# HEMT saturation current between the square law and the velocity limit: what sets the crossover?

**Question.** I am modelling a HEMT with an InGaAs channel on InP and a gate length of 100 nm. My velocity-field law has two pieces: $v=\mu E$ up to the velocity $v_s$, and $v=v_s$ at every higher field. If I ignore $v_s$, I get the saturated current per width $\mu CV^2/(2L)$. If I let all electrons run at $v_s$, I get $Cv_sV$. Which formula joins the two, where is the crossover in each parameter, and what would I gain by halving the gate length or doubling the mobility?

---

**Answer.** The two-piece law gives

$$I=Cv_s\left[\sqrt{V^2+V_L^2}-V_L\right],\qquad V_L=\frac{v_sL}{\mu}.$$

The ratio $r=V_L/V$ decides the regime, and the two limiting currents cross at $r=1/2$. With the parameters assumed below, your gate has $r=$ 0.0625, on the velocity-limited side. Halving its length then raises the current by 3.2 % and shortens the transit time by 51 %.

## Premises and derivation

Let $x$ run from the source end of the gate, $x=0$, to its drain end, $x=L$. The channel potential $\phi(x)$ is measured from the source end, and $E=d\phi/dx$ is the magnitude of the field. $V>0$ is the gate overdrive, the gate-to-source voltage minus the threshold voltage. Both voltages are internal, so access resistances are excluded. $I$ is the magnitude of the current per gate width.

The premises are steady state, drift current, no gate current, and a mobile charge per area $C(V-\phi)$ with constant $C$. Then

$$I=C(V-\phi)\,v(E).$$

**No stretch of the gated channel can run at $v_s$.** If $v=v_s$ held over a finite interval, constant $I$ would make $V-\phi$ constant there. The field would vanish, which contradicts $E\ge E_s=v_s/\mu$. The mobility law therefore holds along the gate, and $E_s$ can be reached at its drain end, because $E=I/[\mu C(V-\phi)]$ grows with $\phi$.

Write $u=V-\phi(L)$. Integrating $I\,dx=\mu C(V-\phi)\,d\phi$ over the gate gives

$$I=\frac{\mu C}{2L}\,(V^2-u^2),$$

while the velocity limit at the drain end demands $I\le Cv_su$. The first expression falls with $u$ and the bound rises with $u$. The largest current lies where they are equal:

$$u^2+2V_Lu-V^2=0,\qquad u=\sqrt{V^2+V_L^2}-V_L .$$

This is the positive root, and $I=Cv_su$ is the stated result. I take any further drain voltage to drop beyond $x=L$ without changing $L$, so the current stays at this value.

The channel voltage at which saturation begins is

$$V_{\rm sat}=V-u=V+V_L-\sqrt{V^2+V_L^2}.$$

It is symmetric in $V$ and $V_L$. It tends to $V$ for long gates and to $V_L$ for short ones.

## Dimensional analysis

The six quantities $I,C,v_s,\mu,L,V$ are built from four independent dimensions: charge, length, time and voltage. Two dimensionless groups remain, which can be chosen as

$$w=\frac{I}{Cv_sV},\qquad r=\frac{v_sL}{\mu V}.$$

Hence $w$ is a function of $r$ alone. Two scaling laws follow before any integration:

- If $v_s$ drops out, $w$ must vary as $1/r$, so $I\propto\mu CV^2/L$.
- If $\mu$ drops out, $w$ must be constant, so $I\propto Cv_sV$. Then $L$ drops out too, because both enter through $r$.

The derivation supplies the function. Dividing the quadratic by $V^2w$ gives

$$\boxed{\frac1w-w=2r}\qquad\Longleftrightarrow\qquad w=\sqrt{1+r^2}-r .$$

The number $w$ also has a direct meaning. At the source end the charge is $CV$, so $I=CV\,v(0)$ and

$$w=\frac{v(0)}{v_s}.$$

The current approaches its ceiling $Cv_sV$ as the electrons enter the gated region at a velocity closer to $v_s$.

## The two limits and their corrections

**Short gate, $r\to0$.** Expanding the root gives

$$w=1-r+\frac{r^2}{2}+\dots,\qquad I=Cv_s\left(V-V_L+\frac{V_L^2}{2V}+\dots\right).$$

Since $0<\sqrt{1+r^2}-1<r^2/2$ for $r>0$, the linear law $Cv_s(V-V_L)$ lies below the full current by less than $Cv_sV_L^2/(2V)$.

**Long gate, $r\to\infty$.** Write the boxed relation as $w=1/(2r+w)$ and insert $w\approx1/(2r)$ on the right:

$$w=\frac1{2r}\left(1-\frac1{4r^2}+\dots\right),\qquad I=\frac{\mu CV^2}{2L}\left(1-\frac{V^2}{4V_L^2}+\dots\right).$$

The approach is first order in $r$ on the short side and second order in $1/r$ on the long side.

The full current lies below both limiting currents, and the relative shortfalls have closed forms:

- below the ceiling $Cv_sV$, the shortfall is $1-w$;
- below the square law, it is $1-2rw=w^2$.

## Each parameter, small and large

| Parameter | Small value | Large value | Crossover |
|---|---|---|---|
| $V$ | $\frac{\mu CV^2}{2L}\left(1-\frac{V^2}{4V_L^2}\right)$ | $Cv_s(V-V_L)$ | $2v_sL/\mu$ |
| $L$ | $Cv_sV\left(1-\frac{v_sL}{\mu V}\right)$ | $\frac{\mu CV^2}{2L}\left(1-\frac{\mu^2V^2}{4v_s^2L^2}\right)$ | $\mu V/(2v_s)$ |
| $\mu$ | $\frac{\mu CV^2}{2L}\left(1-\frac{\mu^2V^2}{4v_s^2L^2}\right)$ | $Cv_sV\left(1-\frac{v_sL}{\mu V}\right)$ | $2v_sL/V$ |
| $v_s$ | $Cv_sV\left(1-\frac{v_sL}{\mu V}\right)$ | $\frac{\mu CV^2}{2L}\left(1-\frac{\mu^2V^2}{4v_s^2L^2}\right)$ | $\mu V/(2L)$ |
| $C$ | proportional to $C$ | proportional to $C$ | none |

Each row holds the other parameters fixed. $C$ has no crossover because it does not occur in $r$.

Between the limits, the local power laws follow from differentiating the boxed relation:

$$\frac{d\ln w}{d\ln r}=-s,\qquad s=\frac{1-w^2}{1+w^2}=\frac{V_L}{\sqrt{V^2+V_L^2}} .$$

With $I=Cv_sV\,w(r)$, the logarithmic slopes of the current are

| $C$ | $V$ | $v_s$ | $\mu$ | $L$ |
|---|---|---|---|---|
| $1$ | $1+s$ | $1-s$ | $s$ | $-s$ |

As $s$ goes from 1 to 0, the current exchanges its dependence on $\mu$ for one on $v_s$, and the power of $V$ drops from 2 to 1.

## Where the crossover lies depends on what you plot

Define a crossover as the point where the two leading asymptotes meet.

**Current.** The asymptotes $1$ and $1/(2r)$ meet at $r=1/2$, or $V=2V_L$. There $w=(\sqrt5-1)/2$, and the two shortfalls $1-w$ and $w^2$ are equal.

The full current bends from the ceiling to the square law as $r$ grows, and it stays below both, with a clear gap where they cross. Plotted is $w=I/(Cv_sV)$ against $r$ on logarithmic axes; no other parameter has to be fixed, because $w$ depends on $r$ alone. The mark at $r=$ 0.0625 is your gate with the model parameters assumed below, well to the left of the crossover.

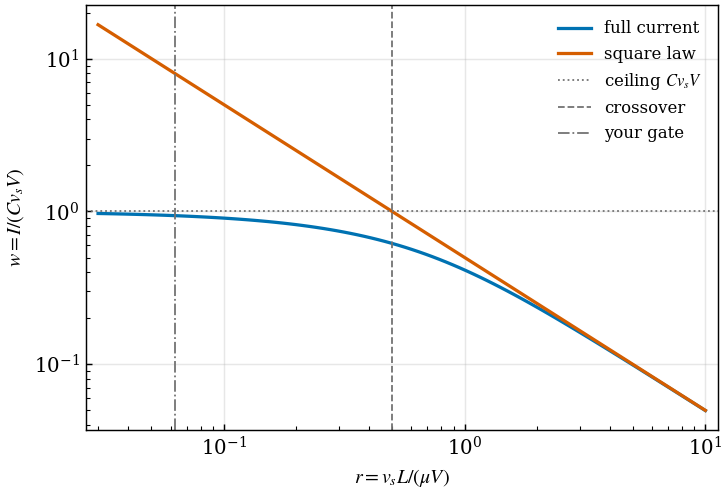

**Transconductance.** Differentiating the saturated current with respect to $V$ gives

$$g_m=\frac{Cv_s}{\sqrt{1+r^2}} .$$

Its asymptotes $Cv_s$ and $Cv_s/r=\mu CV/L$ meet at $r=1$, or $V=V_L$. For small $r$ the shortfall of $g_m$ below $Cv_s$ is $r^2/2$ to leading order, against $r$ for the current. The leading loss of current is the constant $Cv_sV_L$, which leaves the slope unchanged.

**Transit time.** The time under the gate is $\tau=\int_0^L dx/v$. With $dx=\mu C(V-\phi)\,d\phi/I$ and $v=I/[C(V-\phi)]$,

$$\tau=\frac{\mu C^2}{3I^2}(V^3-u^3)=\frac{L}{v_s}\,\frac23\left(\frac1w+\frac{w}{1+w}\right).$$

The limits are

$$\tau=\frac{L}{v_s}\left(1+\frac r2+\dots\right)\ (r\to0),\qquad \tau=\frac{4L^2}{3\mu V}\left(1+\frac1{2r^2}+\dots\right)\ (r\to\infty).$$

The asymptotes meet at $r=3/4$. Below the crossover a shorter gate still reduces $\tau$ in proportion to $L$ at leading order, while the current has stopped growing at that order.

## Numbers for the 100 nm gate

No property of the InP substrate enters the formula. For the channel and gate I use a model device with assumed mobility 10000 cm²/(V s), assumed saturation velocity 2.5 × 10⁵ m/s and assumed gate capacitance 0.008 F/m². The overdrive is set to 0.4 V. The numbers below, and those at the top, belong to this model.

The saturation field is $E_s=$ 2500 V/cm, so $V_L=$ 25 mV. It follows that:

- the saturated current is $I=$ 752 A/m (numerically the same in mA/mm);
- the ceiling $Cv_sV$ is 800 A/m, and the linear law $Cv_s(V-V_L)$ gives 750 A/m;
- the square law would give 6400 A/m;
- the transconductance is 2000 S/m;
- saturation begins at a channel voltage of 24.2 mV;
- the transit time is 0.413 ps.

The current crossover, with the other parameters held at these values, lies at

| Varied parameter | Crossover value |
|---|---|
| overdrive | 50 mV |
| gate length | 800 nm |
| mobility | 1250 cm²/(V s) |
| saturation velocity | 2.00 × 10⁶ m/s |

In gate length, the transit-time crossover is at 1200 nm and that of the transconductance at 1600 nm.

Varying the gate length at fixed $C$ and $V$ gives:

| $L$ (nm) | $r$ | $I/(Cv_sV)$ | $I$ / square law | $I$ (A/m) | $\tau$ (ps) |
|---|---|---|---|---|---|
| 25 | 0.0156 | 0.984 | 0.0308 | 788 | 0.101 |
| 100 | 0.0625 | 0.939 | 0.117 | 752 | 0.413 |
| 800 | 0.500 | 0.618 | 0.618 | 494 | 4.27 |
| 3000 | 1.88 | 0.250 | 0.938 | 200 | 33.6 |
| 10000 | 6.25 | 0.0795 | 0.994 | 63.6 | 337 |

## What you gain by changing the device

At your gate length $s=$ 0.0624, so the current responds weakly to $\mu$ and $L$ and almost proportionally to $v_s$. For finite steps from the same starting point:

- Doubling $\mu$ halves $r$ and raises $I$ by 3.2 %.
- Halving $L$ also halves $r$ and gives the same rise in current. It shortens $\tau$ by 51 %.
- Doubling $v_s$ doubles $r$ as well as the prefactor, and raises $I$ by 88 %.

The boxed relation also sets the gate length for a chosen fraction $w$ of the ceiling:

$$L=\frac{\mu V}{2v_s}\left(\frac1w-w\right).$$

For $w=$ 0.9 this is 169 nm. A shorter gate can recover at most the missing fraction $1-w$ of the ceiling.

## Reading the regime from a transfer curve

Draw the tangent to $I(V)$ at overdrive $V$. It meets the voltage axis at

$$V_i=V-\frac{I}{g_m}=wV_L=\frac{V}{2}(1-w^2).$$

For long gates $V_i\to V/2$, as for a parabola. For short gates $V_i\to V_L$, so a straight-line extrapolation places the threshold too high by $V_L$. In the model device the tangent at 0.4 V gives $V_i=$ 23.5 mV.

If the threshold is known independently, one tangent determines the regime:

$$w=\sqrt{1-\frac{2V_i}{V}},\qquad V_L=\frac{V_i}{w},\qquad Cv_s=\frac{I}{wV}.$$

With $C$ and $L$ known, the last two relations yield $v_s$ and then $\mu=v_sL/V_L$.